# Critical length of a barrier profile: limits and scaling

With a constant mean free path $\lambda$ and detailed balance, the fraction of the flux injected at the top of a barrier that returns to the top is

$$r=\frac{\ell}{\ell+\lambda},\qquad \ell=\int_0^L e^{-[U(0)-U(x)]/kT}\,dx. \tag{1}$$

For a drop $U(0)-U(x)=qV(x/L)^p$ with $p>0$ and $qV$ far above $kT$, the critical length $\ell$ tends to

$$\ell_\infty=L\,\Gamma\!\left(1+\frac1p\right)\left(\frac{kT}{qV}\right)^{1/p}. \tag{2}$$

Here $U(x)$ is the potential energy of an electron. It has its top at $x=0$ and does not increase up to the drain end $x=L$. The elementary charge $q$ is positive, $k$ is Boltzmann's constant and $T$ is the uniform temperature. The total drop in thermal units is $u=[U(0)-U(L)]/kT=qV/kT$.

The numbers belong to a model nanosheet channel of length 15 nm at 300 K, with a parabolic drop, $p=2$, that starts at the source end. The drop $V=$ 0.5 V and the mean free path $\lambda=$ 10 nm are assumed parameters, and every numerical result is the model's.

## At "constant mean free path"

Transport is taken to be steady, one-dimensional and classical, with nondegenerate carriers and no generation or recombination. The carriers are described by two fluxes, $F_+$ toward the drain and $F_-$ toward the source. Per unit length, a fraction $a$ of $F_+$ is turned round into $F_-$, and a fraction $b$ of $F_-$ into $F_+$. Both coefficients are taken to be independent of the fluxes. Since $F_-$ travels toward decreasing $x$, its gains enter its derivative with a minus sign, and

$$\frac{dF_+}{dx}=\frac{dF_-}{dx}=-aF_++bF_-. \tag{3}$$

The net flux $J=F_+-F_-$ is therefore independent of $x$. "Constant mean free path" is the premise that the stream running downhill is turned round at the fixed rate $a=1/\lambda$. Thus $\lambda$ is a mean free path for backscattering, measured along the channel. These premises, together with detailed balance, set the range of validity of (1).

## At "detailed balance"

Detailed balance requires the equilibrium fluxes $F_+=F_-\propto e^{-U/kT}$ to solve (3). With $U'=dU/dx\le0$, this fixes the second coefficient:

$$b=\frac1\lambda-\frac{U'}{kT}.$$

The added term survives when $\lambda\to\infty$, so it describes uphill carriers turned back by the slope itself. Substitution in (3) gives $dF_-/dx=-J/\lambda-U'F_-/kT$, or

$$\frac{d}{dx}\left(F_-e^{U/kT}\right)=-\frac J\lambda\,e^{U/kT}.$$

Integrating from $0$ to $L$ and dividing by $e^{U(0)/kT}$ yields

$$F_-(0)=F_-(L)\,e^{-u}+J\,\frac{\ell}{\lambda}. \tag{4}$$

With no injection from the drain, $F_-(0)=J\ell/\lambda$ and $F_+(0)=J(1+\ell/\lambda)$. Their ratio is $r$, which proves (1). No expansion in $\ell/\lambda$ was made, so (1) includes repeated backscattering to all orders.

## At the symbol $V$

$V$ measures the drop of $U$ from the top to the drain end, and it is distinct from the applied voltage $V_{DS}$. Let reservoirs with electrochemical potentials $\mu_S$ and $\mu_D=\mu_S-qV_{DS}$ inject $F_+(0)=Ce^{[\mu_S-U(0)]/kT}$ and $F_-(L)=Ce^{[\mu_D-U(L)]/kT}$, with a common constant $C$. Then (4) gives

$$J=(1-r)\,F_+(0)\left(1-e^{-qV_{DS}/kT}\right).$$

The bias sets the last factor, and the profile sets $r$. A vanishing $V_{DS}$ therefore does not imply $\ell=L$: if a drop remains in equilibrium, $\ell<L$ holds in linear response as well.

## At the lower limit $x=0$

Suppose the barrier also has a rising flank on $-L_s\le x\le0$, of height $u_skT$. There the downhill stream is $F_-$, so $b=1/\lambda$ and detailed balance gives $a=1/\lambda+U'/kT$. The steps that led to (4) now give $F_+(0)=F_+(-L_s)e^{-u_s}-J\ell_s/\lambda$, where $\ell_s$ is the integral in (1) taken over this flank. Subtracting (4),

$$J\left(1+\frac{\ell_s+\ell}{\lambda}\right)=F_+(-L_s)\,e^{-u_s}-F_-(L)\,e^{-u}.$$

For a barrier with a single maximum the critical lengths of the two flanks add. Giving the model a mirror-image flank lowers the ratio of $J$ to its ballistic value from 0.768 to 0.623. The comments below return to injection at the top.

## At the factor $L$: dimensional analysis

The five quantities $L$, $\lambda$, $qV$, $kT$ and $p$ involve two independent dimensions, length and energy. They form three dimensionless groups, chosen as $u$, $p$ and $K=\lambda/L$. No mass or velocity appears in (3), so these can affect $r$ through $\lambda$ or $U$ but not separately. With $s=x/L$ and then $y=us^p$,

$$g\equiv\frac{\ell}{L}=\int_0^1e^{-us^p}ds=\frac{1}{p\,u^{1/p}}\int_0^u y^{1/p-1}e^{-y}\,dy,\qquad r=\frac{g}{g+K}. \tag{5}$$

Dimensional analysis allows any function $r(u,p,K)$. Equation (5) says more: the two groups that describe the barrier act through the single number $g$, which is then compared with $K$.

The integrand in (1) lies between $e^{-u}$ and $1$, so $e^{-u}\le g\le1$ for any non-increasing profile. The reflection is thus at most its flat-channel value $r_0=L/(L+\lambda)$. The model has $kT/q=$ 25.9 mV, $u=$ 19.3, $K=$ 0.667 and $r_0=$ 0.600.

## At the opposite limit, $qV$ far below $kT$

Expanding the exponential in (5) and integrating term by term gives

$$g=\sum_{n=0}^\infty\frac{(-u)^n}{n!\,(np+1)}=1-\frac{u}{p+1}+\frac{u^2}{2(2p+1)}-\dots$$

For $y\ge0$ one has

$$1-y\le e^{-y}\le1-y+\tfrac12y^2, \tag{6}$$

so the first-order result is a lower bound on $g$, and the second-order term bounds its error. The first correction, $u/(p+1)$, is the drop averaged over the channel in units of $kT$. At small $u$ every part of the profile thus counts with equal weight.

Since $dr/dg=r_0(1-r_0)$ at $g=1$,

$$r=r_0\left[1-(1-r_0)\frac{u}{p+1}+O(u^2)\right].$$

For the parabola, $\ell=L(1-u/3+u^2/10-\dots)$. At a drop of 5 mV the first two terms give 14.03 nm, against 14.09 nm from the full integral.

## At "tends to"

Sending the upper limit in (5) to infinity gives $\Gamma(1/p)/(p\,u^{1/p})$, which is (2) because $\Gamma(1/p)/p=\Gamma(1+1/p)$. This step continues the profile beyond the drain, so $\ell_\infty$ exceeds $\ell$ by the added tail. With $y=u(s^p-1)$ that tail is

$$\ell_\infty-\ell=L\int_1^\infty e^{-us^p}ds=\frac{Le^{-u}}{pu}\int_0^\infty e^{-y}\left(1+\frac yu\right)^{1/p-1}dy.$$

Expanding the power for large $u$ at fixed $p$,

$$\ell_\infty-\ell=\frac{Le^{-u}}{pu}\left[1+\frac{1/p-1}{u}+O(u^{-2})\right]. \tag{7}$$

For $p\ge1$ the power under the integral is at most $1$, so the prefactor in (7) is an upper bound on the tail. For the parabola, (5) is an error function:

$$\ell=\ell_\infty\operatorname{erf}\sqrt u,\qquad \ell_\infty=\frac L2\sqrt{\frac\pi u},\qquad 1-\frac{\ell}{\ell_\infty}\simeq\frac{e^{-u}}{\sqrt{\pi u}}\left(1-\frac1{2u}\right). \tag{8}$$

In the model the relative deficit $1-\ell/\ell_\infty$ is 5.0 × 10⁻¹⁰. The critical length is $\ell=$ 3.02 nm, and the reflection is $r=$ 0.232.

## At "far above": the crossover in the drop

The two asymptotes $\ell=L$ and $\ell=\ell_\infty$ meet at

$$u_\times=\left[\Gamma(1+1/p)\right]^p,$$

which is $1$ for a linear drop and $\pi/4$ for the parabola. In the model this is a drop of 20.3 mV.

Both asymptotes lie above $\ell$. By (5), $\ell/L$ falls with $u$ while $\ell/\ell_\infty$ rises, so the smaller of the two asymptotes has its largest relative error at $u_\times$. For the parabola $\ell$ is there a fraction $\operatorname{erf}(\sqrt\pi/2)=$ 0.790 of their common value.

The drop $V$ is varied in the plot below, which shows $\ell$ from (8) and its two asymptotes on logarithmic axes, for the parabola at fixed $L=$ 15 nm and $T=$ 300 K. The critical length stays close to $L$ at small drop, passes below the intersection of the asymptotes at 20.3 mV, and then joins $\ell_\infty\propto V^{-1/2}$. At the model's drop of 500 mV, $\ell$ and $\ell_\infty$ cannot be told apart.

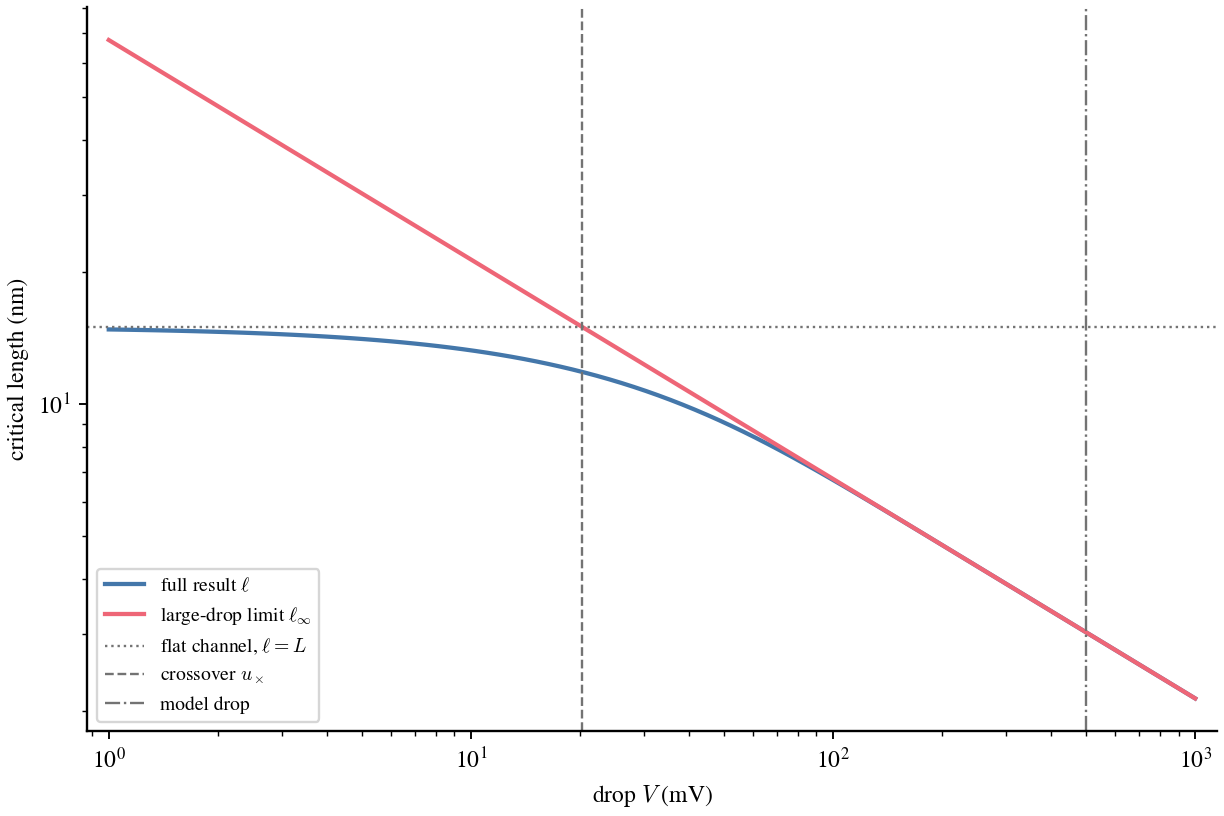

Solving (8) numerically shows that $\ell$ is within 1 percent of $L$ below a drop of 0.783 mV. It is within 1 percent of $\ell_\infty$ above $u=$ 3.32, or 85.8 mV, and the assumed drop lies in this range. The table follows the passage between the two regimes at fixed $L$, $T$ and $\lambda$.

| $V$ (mV) | $u$ | $\ell$ (nm) | $\ell_\infty$ (nm) | $r$ |
|---|---|---|---|---|
| 5 | 0.193 | 14.1 | 30.2 | 0.585 |
| 20 | 0.774 | 11.9 | 15.1 | 0.543 |
| 100 | 3.87 | 6.72 | 6.76 | 0.402 |
| 500 | 19.3 | 3.02 | 3.02 | 0.232 |

## At the gamma function

For $u\ge1$, define the $kT$ layer as the stretch over which $U$ falls by $kT$. Its width is $x_1=Lu^{-1/p}$. The integrand of (1) is $\exp[-(x/x_1)^p]$, so once the upper limit is removed, $x_1$ is the single length left in the integral. Scaling then forces $\ell_\infty\propto x_1$, and the integral supplies the coefficient:

$$\ell_\infty=\Gamma(1+1/p)\,x_1.$$

The coefficient is $1$ for a linear drop and $\sqrt\pi/2$ for a parabola. In the model $x_1=$ 3.41 nm, and using it in place of $\ell$ would raise $r$ to 0.254.

The layer has no sharp edge. The region $x>x_1$ supplies a fraction $e^{-1}=$ 0.368 of $\ell_\infty$ for $p=1$, and $\operatorname{erfc}(1)=$ 0.157 for $p=2$.

## At the exponent $p$

For $0<s<1$ the power $s^p$ falls as $p$ grows, so at a fixed total drop a flatter top has a longer critical length and reflects more. At the model's $L$, $u$ and $\lambda$, equation (5) gives:

| $p$ | $\ell$ (nm) | $r$ |
|---|---|---|
| 1 | 0.776 | 0.0720 |
| 2 | 3.02 | 0.232 |
| 4 | 6.48 | 0.393 |

**Large $p$.** The substitution $t=s^p$ gives

$$1-g=\frac1p\int_0^1\frac{1-e^{-ut}}{t}\,t^{1/p}\,dt=\frac{\operatorname{Ein}(u)}{p}+O(p^{-2}).$$

Here $\operatorname{Ein}(u)=\int_0^1(1-e^{-ut})\,dt/t=\ln u+\gamma_E+E_1(u)$, with Euler's constant $\gamma_E$ and the exponential integral $E_1$. The channel acts as a flat one when $p\gg\operatorname{Ein}(u)$. The crossover $p\sim\operatorname{Ein}(u)$ grows logarithmically with a large drop and lies at 3.54 in the model. The limits $u\to\infty$ and $p\to\infty$ do not commute: the first sends $g$ to $0$, and the second sends it to $1$.

**Small $p$.** Repeated integration by parts in (5) gives

$$g=e^{-u}\left[1+\frac{pu}{1+p}+\frac{(pu)^2}{(1+p)(1+2p)}+\dots\right].$$

For $pu\ll1$ this tends to $e^{-u}$, the value for an abrupt step followed by a flat floor. Formula (2) instead diverges as $p\to0$ at fixed $u$, because $\Gamma(1+1/p)$ outgrows $u^{1/p}$.

By (5), $\ell/\ell_\infty$ is the probability that a gamma-distributed variable with mean and variance $1/p$ lies below $u$. Chebyshev's inequality then gives

$$1-\frac{\ell}{\ell_\infty}\le\frac{p}{(pu-1)^2}\qquad(pu>1),$$

and for $pu<1$ the same expression bounds $\ell/\ell_\infty$ itself. For small $p$ the crossover thus lies at $pu=1$, and "far above $kT$" has to mean above $kT/p$ as well. With $p=$ 0.05 and the model's drop, $\ell/\ell_\infty$ is 0.470, although $u$ is 19.3.

## At the ratio $\ell/\lambda$

Expanding (1) on either side of $\ell=\lambda$ gives

$$r=\frac\ell\lambda-\frac{\ell^2}{\lambda^2}+\dots\quad(\ell<\lambda),\qquad 1-r=\frac\lambda\ell-\frac{\lambda^2}{\ell^2}+\dots\quad(\ell>\lambda).$$

In the quasi-ballistic series, the leading term sums the probability $dx/\lambda$ of backscattering in $dx$, weighted by the Boltzmann factor for climbing back to the top. Taken alone it overestimates $r$ by the factor $1+\ell/\lambda$. The model has $\ell/\lambda=$ 0.302 and lies on this side, although its channel is longer than $\lambda$. In the diffusive series the leading transmission is inversely proportional to $\ell$, and hence to $L$ at fixed $u$ and $p$.

The crossover $r=1/2$ lies at $\ell=\lambda$. At fixed drop this means a channel length $L_\times=\lambda/g$, which is 49.6 nm in the model and grows as $u^{1/p}$ for large $u$. At fixed length the crossover can be reached by lowering the drop, provided $L>\lambda$. In the model it is reached at 38.2 mV.

A different crossover applies when the density at the top is held fixed in place of the injected flux. Add the premise that both streams have the same mean speed $v_T$ at $x=0$, so that the density there is $n=(F_++F_-)/v_T$. With no injection from the drain,

$$\frac{J}{nv_T}=\frac{1-r}{1+r}=\frac{\lambda}{\lambda+2\ell}.$$

The factor 2 arises because a returning carrier both subtracts from the flux and adds to the density. This ratio is 0.623 in the model, and it falls to $1/2$ at $\ell=\lambda/2$, that is, at a channel length of 24.8 nm.

## At the scaling with $L$, $V$ and $T$

Integrating (5) once by parts gives $g=e^{-u}-pu\,\partial g/\partial u$. The local scaling exponent is therefore

$$\eta\equiv-\frac{\partial\ln g}{\partial\ln u}=\frac1p\left(1-\frac{e^{-u}}{g}\right).$$

It starts as $u/(p+1)$ at small drop and tends to $1/p$ at large drop. Since $r/(1-r)=Lg/\lambda$, small changes at fixed $p$ combine as

$$\delta r=r(1-r)\left[\frac{\delta L}{L}-\frac{\delta\lambda}{\lambda}+\eta\left(\frac{\delta T}{T}-\frac{\delta V}{V}\right)\right]. \tag{9}$$

The prefactor is largest at the crossover $r=1/2$. At fixed $\lambda$, cooling acts like raising the drop, and a parabola has $\ell\propto\sqrt{T/V}$ at large $u$. To first order, lengthening the model channel by 1 nm at fixed $V$ raises $r$ by 0.012, and increasing the drop by 10 mV lowers it by 0.0018.

The proportionality of $\ell_\infty$ to $L$ in (2) presupposes a fixed $V$. Write the parabolic drop as $\kappa x^2/2$, with curvature $\kappa=2qV/L^2$, equal to 4.44 meV/nm² in the model. Then

$$\ell_\infty=\sqrt{\frac{\pi kT}{2\kappa}},$$

which contains no channel length. At fixed curvature $\delta V/V=2\,\delta L/L$, so the length term in (9) is multiplied by $1-2\eta=e^{-u}/g$, which is 2.0 × 10⁻⁸ in the model. At large $u$, a change of length therefore acts on $r$ through the change it makes in the curvature at the top.

## At "parabolic"

Two departures from the parabola are taken at fixed $\kappa$, with the integral in (1) extended to infinity and its value written $\tilde\ell$. Both increase the drop, so the extension adds less than the tail (7) of the parabola.

**A field at the injection point.** Let the drop be $q\mathcal Ex+\kappa x^2/2$ with $\mathcal E>0$. Completing the square gives

$$\tilde\ell=\ell_\infty\,e^{z^2}\operatorname{erfc}z,\qquad z=\frac{q\mathcal E}{\sqrt{2\kappa kT}}.$$

Expanding the integrand in the linear term for small $z$, and in the quadratic term for large $z$,

$$\tilde\ell=\ell_\infty\left(1-\frac{2z}{\sqrt\pi}+\dots\right),\qquad \tilde\ell=\frac{kT}{q\mathcal E}\left(1-\frac1{2z^2}+\dots\right).$$

The second form is (2) with $p=1$, together with its leading correction. The two asymptotes meet at $z=1/\sqrt\pi$, that is, at $\mathcal E=kT/(q\ell_\infty)$. In the model this field is 8.55 mV/nm, and there $\tilde\ell=$ 1.77 nm.

**A cubic term.** Let the drop be $qV(s^2+cs^3)$ with $c>0$, where $V$ and $u$ still refer to the parabolic part. Apply (6) to $e^{-ucs^3}$ and use $\int_0^\infty s^3e^{-us^2}ds=1/(2u^2)$ and $\int_0^\infty s^6e^{-us^2}ds=15\sqrt\pi/(16u^{7/2})$. The result is

$$1-\frac{c}{\sqrt{\pi u}}\le\frac{\tilde\ell}{\ell_\infty}\le1-\frac{c}{\sqrt{\pi u}}+\frac{15c^2}{16u}.$$

For an assumed $c=$ 0.2, these bounds put the reduction of the critical length between 2.37 and 2.57 percent, and numerical integration gives 2.39 percent. This exceeds the relative deficit 5.0 × 10⁻¹⁰ caused by the finite channel length. The shape correction decays as $u^{-1/2}$ and the finite-length correction as $e^{-u}/\sqrt u$, so for any fixed $c>0$ the cubic term gives the leading correction to (2) at large drop.